# Remark on the angle between pairs A and C

The manuscript concludes that the axes of pairs A and C are 30° apart. The figure fixes the tilt of each axis, but not the angle between them.

The curves are calculated for two identical spheres whose equal dipoles $\mathbf p$, of constant length $p_0$, turn together in a plane with normal $\mathbf n$. Each dipole is set by the applied field alone, which is the leading order at large separation. Let $\mathbf u$ be the unit vector along the pair axis, $\theta$ its angle from $\mathbf n$, and $\alpha$ the direction of its projection onto the plane. The coloured curves are then

$$\frac{3(\mathbf p\cdot\mathbf u)^2}{p_0^2}=3\sin^2\theta\,\cos^2(\varphi-\alpha).$$

The height of a maximum therefore gives the tilt. For pair A, $\sin^2\theta=2.25/3=0.75$, so its axis stands 60° from $\mathbf n$. The same step, starting from the top of the yellow curve, gives pair C half that tilt.

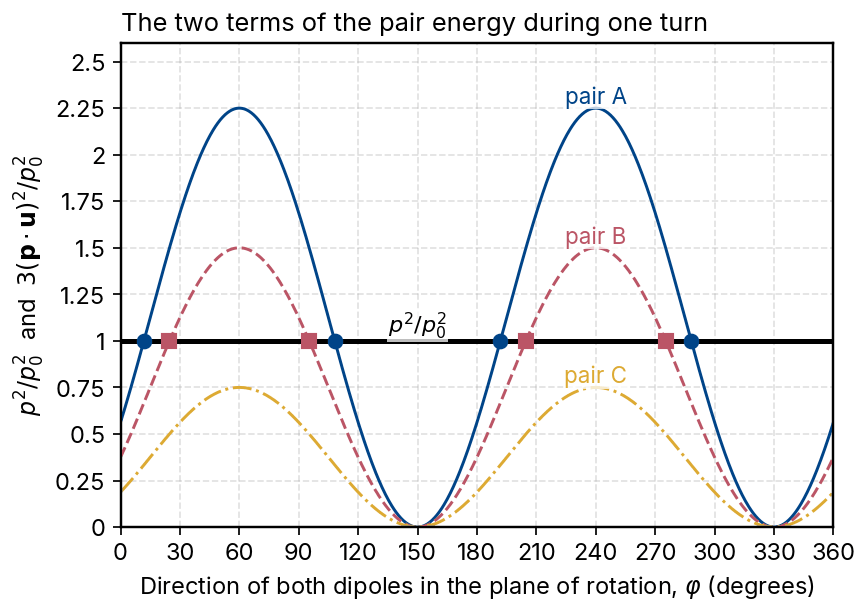

The zeros add a second piece of information. All three curves touch the bottom axis at the same two directions, where the dipoles are perpendicular to every pair axis. The three axes therefore lie in one plane containing $\mathbf n$, and the authors may safely say so.

Within that plane, however, each axis can lean to either side of $\mathbf n$. Changing the sign of $u_z$, the component of $\mathbf u$ along $\mathbf n$, leaves $\mathbf p\cdot\mathbf u$ untouched, because the dipoles have no component along $\mathbf n$. If A and C lean to the same side, their axes are $60^\circ-30^\circ=30^\circ$ apart. If they lean to opposite sides, the axes are $60^\circ+30^\circ=90^\circ$ apart. Both arrangements give exactly the curves shown, and finer sampling in $\varphi$ would not separate them.

If the pair directions were inputs to the calculation, stating the sign of $u_z$ for each, with $\alpha$ taken at the left-hand maximum, would settle the matter. If the angle is to be inferred from curves, I ask for one more calculation, with a small steady component $q\,p_0$ along $+\mathbf n$ added to both dipoles of each pair. The plotted term becomes

$$3\left[\sin\theta\,\cos(\varphi-\alpha)+q\cos\theta\right]^2,$$

and the two maxima of a curve are no longer equal. For pair A with $q=0.2$ they would be $3(0.866+0.100)^2\approx2.80$ and $3(0.866-0.100)^2\approx1.76$. The higher one marks the side towards which the upper end of the axis leans. If A and C both have the higher maximum on the left, or both on the right, the stated 30° is correct; if they differ, the axes are perpendicular.

The new result must be shown against $\varphi$, as here. An energy averaged over the turn would not help, since the term linear in $q$ averages to zero and takes the sign of the lean with it.